\section{Apparent rotational temperature of a short-lived emitter}

The rotational temperature read from a molecular band belongs to the emitting electronic state. It equals the gas temperature if the emitters have thermalised before they radiate. The derivation below finds the temperature when they live too briefly for that.

\subsection{Premises and conventions}

Let $X$ be the ground state and $u$ the emitting state, each restricted to one vibrational level. Rotational constants $B_X$ and $B_u$ are energies, $k$ is Boltzmann's constant, and
\begin{equation}
b=\frac{B_u}{B_X}.
\end{equation}
The premises are these.
\begin{enumerate}
\item Both states have rigid-rotor energies $BJ(J+1)$ with degeneracy $2J+1$. Rotation is classical, $B_X\ll kT_g$ and $B_u\ll kT_g$, so sums over $J$ become integrals.
\item Molecules in $X$ have a Boltzmann rotational distribution at the gas temperature $T_g$.
\item Direct electron impact from $X$ is the sole source of $u$. It preserves $J$, and its rate coefficient does not depend on $J$.
\item Emitters are lost at the total rate $1/\tau$, by radiation and quenching together. This rate, and the radiative rate $A_o$ of the observed band, do not depend on $J$.
\item Relaxing collisions occur at frequency $\nu$. Each one replaces the rotational energy of the emitter by a value drawn from the thermal distribution of $u$ at $T_g$.
\item The plasma is steady and uniform, so the balance of emitters has no storage or transport term.
\end{enumerate}
The apparent temperature $T_a$ is defined by the mean rotational energy in $u$ at the moment of emission, $\langle E\rangle=kT_a$. For a classical linear rotor in equilibrium this definition returns the thermodynamic temperature, as the integral in the next subsection shows.

\subsection{The nascent distribution}

By premises 2 and 3, the rate of excitation into level $J$ of $u$ is proportional to the population of level $J$ in $X$:
\begin{equation}
S_J\propto(2J+1)\exp\!\left[-\frac{B_XJ(J+1)}{kT_g}\right].
\end{equation}
The same molecule now has the energy $E=B_uJ(J+1)=bB_XJ(J+1)$. Substituting $B_X=B_u/b$ gives
\begin{equation}
S_J\propto(2J+1)\exp\!\left[-\frac{B_uJ(J+1)}{k\,bT_g}\right].
\end{equation}
This is a Boltzmann distribution in the energies of $u$, at temperature $bT_g$. The collision has left $J$ alone, but the energy attached to each $J$ has been multiplied by $b$.

In the classical limit, $dE=B_u(2J+1)\,dJ$, so the degeneracy is absorbed in the energy element. The normalised distribution at temperature $T$ is therefore
\begin{equation}
f_T(E)=\frac{1}{kT}\,e^{-E/kT},\qquad
\int_0^\infty E f_T(E)\,dE=kT .
\end{equation}
New emitters have the distribution $f_{bT_g}$ and the mean energy $bkT_g$.

\subsection{Balance of emitters}

Let $S$ be the total excitation rate per volume and $N(E)\,dE$ the density of emitters with energy in $dE$. Their total density is $N=\int_0^\infty N(E)\,dE$. Creation, loss and relaxation balance at each energy:
\begin{equation}
0=S f_{bT_g}(E)-\frac{N(E)}{\tau}-\nu N(E)+\nu N f_{T_g}(E).
\end{equation}
The third term removes molecules from $E$ by relaxing collisions, and the fourth returns all relaxed molecules with the thermal distribution. Integration over $E$ cancels these two terms and leaves $N=S\tau$. Division of the balance by $N$ then gives
\begin{equation}
\left(\frac1\tau+\nu\right)\frac{N(E)}{N}
=\frac{1}{\tau}f_{bT_g}(E)+\nu f_{T_g}(E).
\end{equation}
With the weight
\begin{equation}
p=\frac{1}{1+\nu\tau},
\end{equation}
the solution is the mixture
\begin{equation}
\frac{N(E)}{N}=p\,f_{bT_g}(E)+(1-p)\,f_{T_g}(E).
\end{equation}
Thus $p$ is the fraction of emitters that have had no relaxing collision.

Photons leave the energy element $dE$ at the rate $A_oN(E)\,dE$. Since $A_o$ does not depend on $J$, it cancels from the photon-weighted mean:
\begin{equation}
kT_a=\frac{\int_0^\infty E A_oN(E)\,dE}{\int_0^\infty A_oN(E)\,dE}
=p\,bkT_g+(1-p)kT_g .
\end{equation}
Collecting terms yields the result,
\begin{equation}
\boxed{\,T_a=T_g\left[1+\frac{b-1}{1+\nu\tau}\right].}
\end{equation}
For $\nu\tau\to0$ the emitters keep their nascent temperature $bT_g$. For $\nu\tau\to\infty$ they reach $T_g$. The deviation has the sign of $b-1$. A measured $T_a$ is corrected by
\begin{equation}
T_g=\frac{T_a}{1+(b-1)/(1+\nu\tau)} .
\end{equation}

\subsection{A weaker premise for relaxation}

The mean energy follows without premise 5 if the mean energy $\varepsilon(a)$ of emitters of age $a$ relaxes linearly:
\begin{equation}
\frac{d\varepsilon}{da}=-\nu(\varepsilon-kT_g),\qquad \varepsilon(0)=bkT_g .
\end{equation}
The solution is
\begin{equation}
\varepsilon(a)=kT_g\left[1+(b-1)e^{-\nu a}\right].
\end{equation}
A steady source and a constant loss rate give the ages of the emitters present the probability density $e^{-a/\tau}/\tau$. Photon emission samples these ages evenly, because $A_o$ is constant. Hence
\begin{equation}
kT_a=\int_0^\infty\varepsilon(a)\,\frac{e^{-a/\tau}}{\tau}\,da
=kT_g\left[1+\frac{b-1}{1+\nu\tau}\right],
\end{equation}
where the integral of $e^{-(\nu+1/\tau)a}/\tau$ has supplied the factor $1/(1+\nu\tau)$.

\subsection{Relation to a Boltzmann plot}

A Boltzmann plot yields a slope, whereas $T_a$ was defined by a mean energy. Under premise 5 the two can be compared. Put $x=E/kT_g$ and $\delta=b-1$. At fixed $x$,
\begin{equation}
\frac1b\,e^{-x/b}=e^{-x}\left[1+\delta(x-1)\right]+O(\delta^2).
\end{equation}
The logarithm of the mixture is therefore
\begin{equation}
\ln\left[kT_g\frac{N(E)}{N}\right]=-x+p\,\delta(x-1)+O(\delta^2).
\end{equation}
Its slope with respect to $x$ is $-(1-p\delta)$ to first order. The slope temperature, defined by setting this slope equal to $-T_g/T_s$, is
\begin{equation}
T_s=T_g(1+p\,\delta)+O(\delta^2),
\end{equation}
which agrees with $T_a$ to first order in $b-1$. The plot must use the energies of $u$, since these define both temperatures.

\subsection{Dependence on gas density}

Let the gas have density $n$ and fixed composition. Write $\nu=k_rn$ for relaxation and $1/\tau=1/\tau_0+k_qn$ for loss, where $\tau_0$ is the radiative lifetime and $k_r$ and $k_q$ are rate coefficients. Then
\begin{equation}
p=\frac{1/\tau}{1/\tau+\nu}
=\frac{1/\tau_0+k_qn}{1/\tau_0+(k_q+k_r)n}.
\end{equation}
As $n\to\infty$ at fixed $T_g$, the weight tends to $k_q/(k_q+k_r)$. If $k_q>0$, high density does not bring $T_a$ to $T_g$ for $b\neq1$: quenching shortens the life of the emitter in the same proportion as collisions speed up its relaxation.

\subsection{Illustration: CO Angstrom emission from an ashing plasma}

Consider a model emitter for the CO Angstrom bands in an ashing plasma at 100 Pa and $T_g={}$600 K. The assumed parameters are $b={}$1.02, $B_X={}$0.24 meV, $\tau_0={}$60 ns, $k_r={}$3 × 10⁻¹⁰ cm$^3$\,s$^{-1}$ and $k_q={}$10⁻¹⁰ cm$^3$\,s$^{-1}$. The results belong to this model.

The ideal-gas density $n=P/kT_g$, with $P$ the pressure, is 1.21 × 10¹⁶ cm$^{-3}$. It gives
\begin{itemize}
\item a relaxation frequency $\nu$ of 3.62 × 10⁶ s$^{-1}$;
\item a total lifetime $\tau$ of 55.9 ns;
\item a product $\nu\tau$ of 0.203 and a weight $p$ of 0.832.
\end{itemize}
The apparent temperature is
\begin{center}
$T_a={}$610.0 K.
\end{center}
Taking $T_a$ for the gas temperature would overstate $T_g$ by 9.98 K. In the high-density limit at the same $T_g$ the excess would be 3.00 K.

The excess $T_a-T_g$ is plotted against pressure at fixed $T_g={}$600 K, $b={}$1.02, $\tau_0={}$60 ns and $k_r={}$3 × 10⁻¹⁰ cm$^3$\,s$^{-1}$, once with $k_q={}$10⁻¹⁰ cm$^3$\,s$^{-1}$ and once with $k_q=0$. Both curves fall from the nascent excess $(b-1)T_g$ as the pressure rises, but with quenching the excess levels off at the high-density limit, whereas without it the excess tends to zero.

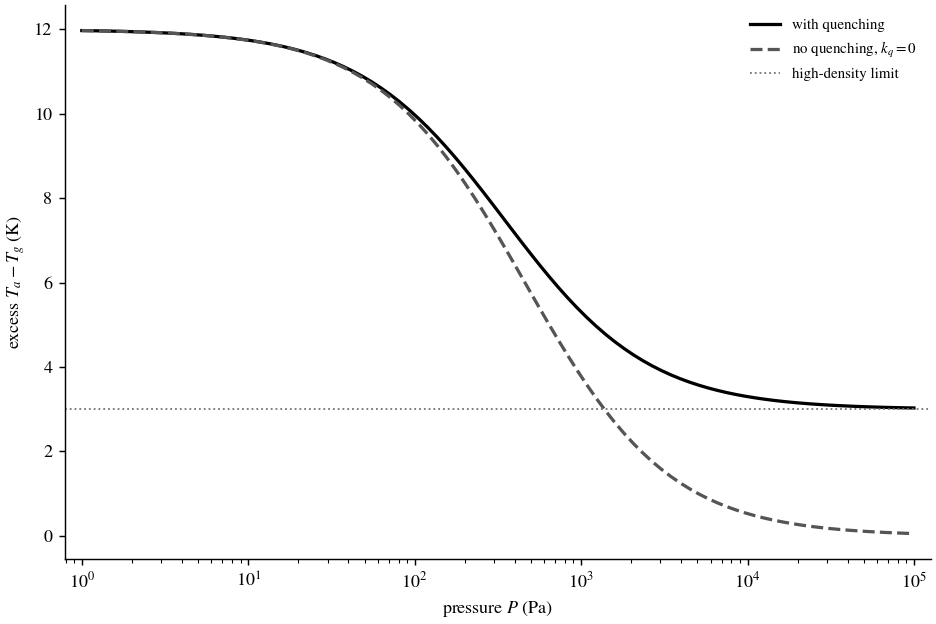

The classical limit and the first-order agreement of $T_s$ with $T_a$ can be checked within the model. The ratio $B_X/kT_g$ is 0.00464. With sums over discrete $J$ in place of integrals, the mean energy of the emitters exceeds that of a fully thermalised state $u$ by $k$ times 9.98 K, in agreement with the classical excess. A two-point Boltzmann slope between $E=kT_g$ and $E=4kT_g$ gives $T_s={}$610.0 K, which agrees with $T_a$ to within one part in a thousand.